\paragraph{On ``the field changes the overlap''.}
Consider model InGaN wells of total thickness $d$, uniformly filled with equal densities $n$ of electrons and holes. All injected current recombines in them. Charge in the doped barriers fixes the well field $F$ independently of $n$, and heavier doping is taken to leave a smaller $F$. The coefficients of defect, radiative and Auger recombination are all taken proportional to the squared electron--hole envelope overlap $P(F)$. With $A,B,C$ their values at the reference field $F_r$, and $g=P(F)/P(F_r)$,
\begin{equation}
J=qdg(An+Bn^2+Cn^3),\qquad
\eta=\frac{gBn^2}{g(An+Bn^2+Cn^3)} .
\end{equation}
Here $q>0$ is the elementary charge and $\eta$ the internal efficiency.

\paragraph{On ``the peak does not change''.}
The factor $g$ cancels in $\eta(n)$. Since $1/\eta=1+A/(Bn)+Cn/B$, the peak lies where the last two terms are equal:
\begin{equation}
n_*=\sqrt{A/C},\qquad \eta_*=\frac{1}{1+2r},\qquad r=\frac{\sqrt{AC}}{B}.
\end{equation}

\paragraph{On ``the curve moves''.}
$J$ rises steadily with $n$, so each current belongs to one density. The density reached at $J$ is the one reached at $J/g$ in the reference field. Hence
\begin{equation}
\eta_g(J)=\eta_1(J/g),\qquad J_*=gqd(2An_*+Bn_*^2),
\end{equation}
where $J_*$, the current at peak efficiency, marks droop onset. On a logarithmic current axis the whole curve shifts by $\ln g$.

\paragraph{Question.}
Barrier doping is altered so that $F$ changes from 0.10 V/nm to 0.12 V/nm, 0.08 V/nm or 0 V/nm. How do droop onset and the efficiencies at 5 and 200 A/cm$^2$ respond?

\paragraph{Answer by reasoning.}
A smaller field brings electron and hole together, so $g>1$ and onset moves to higher current. A fixed current then needs a lower density. Above onset this moves the well back towards its peak, and $\eta$ rises; below onset it moves the well away, and $\eta$ falls. A larger field reverses all three signs. This holds when the current stays on the same side of onset before and after the change.

\paragraph{On the missing step from $F$ to $g$.}
Let both carriers have mass $m$ and parabolic confinement $\hbar^2x^2/(2m\ell^4)$. The field adds $+qFx$ for the electron and $-qFx$ for the hole. Completing the square leaves Gaussian ground states of unchanged length $\ell$, with centres separated by $s=2qFm\ell^4/\hbar^2$. Their overlap gives
\begin{equation}
P=e^{-s^2/(2\ell^2)}=e^{-F^2/F_0^2},\quad
F_0=\frac{\hbar^2}{\sqrt2\,qm\ell^3},\quad
g=e^{(F_r^2-F^2)/F_0^2}.
\end{equation}

\paragraph{Answer by calculation.}
Assumed parameters are $m=$ 0.5 electron masses, $\ell=$ 1 nm, $d=$ 9 nm, $A=$ 10⁷ s$^{-1}$, $B=$ 2 × 10⁻¹¹ cm$^3$\,s$^{-1}$ and $C=$ 10⁻³⁰ cm$^6$\,s$^{-1}$. They give $F_0=$ 0.108 V/nm. With $u=n/n_*$, solve
\begin{equation}
\frac{J}{J_*}=\frac{u^2+ru(1+u^2)}{1+2r},\qquad
\eta=\frac{1}{1+r(u+1/u)} .
\end{equation}

\begin{center}
\begin{tabular}{ccccc}
$F$ (V/nm) & $g$ & $J_*$ (A/cm$^2$) & $\eta$ at 5 A/cm$^2$ & $\eta$ at 200 A/cm$^2$\\ \hline
0.12 & 0.685 & 26.0 & 0.693 & 0.678\\
0.10 & 1 & 38.0 & 0.657 & 0.704\\
0.08 & 1.36 & 51.8 & 0.622 & 0.722\\
0 & 2.37 & 89.8 & 0.550 & 0.746
\end{tabular}
\end{center}

Both currents stay on their own side of onset in every row, and the signs agree with the reasoning. Each row has the same peak, $\eta_*=$ 0.760 at $n_*=$ 3.16 × 10¹⁸ cm$^{-3}$. Because $g$ is largest at $F=0$, the last row gives the greatest upward shift that screening can produce in this model.

The internal efficiency $\eta$ is plotted against the current density $J$ for the four fields, with $m$, $\ell$, $d$, $A$, $B$ and $C$ held at their assumed values. As $F$ falls, the curve slides to higher current with its shape and peak height unchanged. At the marked current of 5 A/cm$^2$ the efficiency therefore drops, while at 200 A/cm$^2$ it rises.

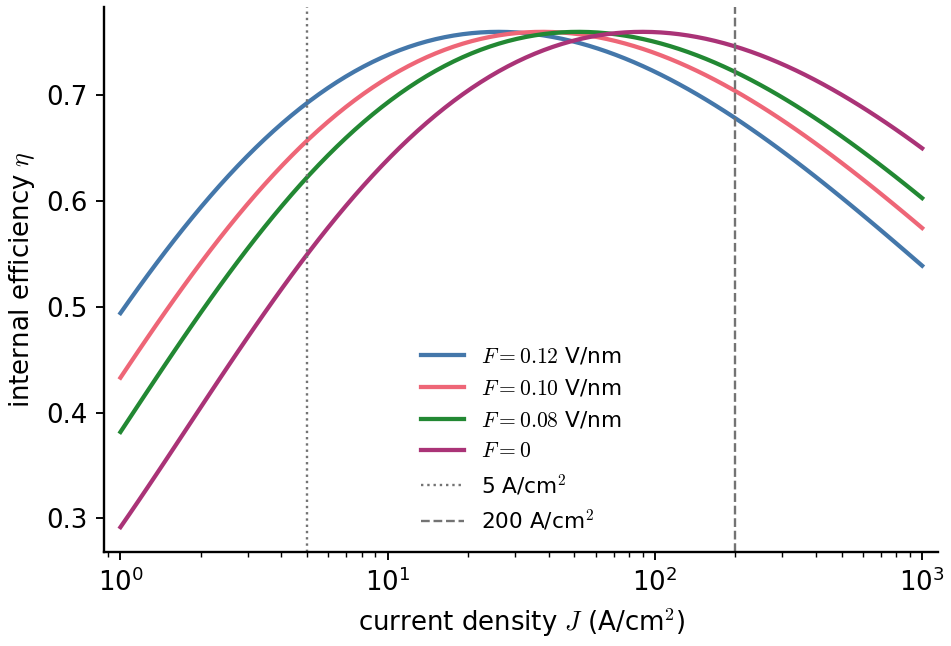

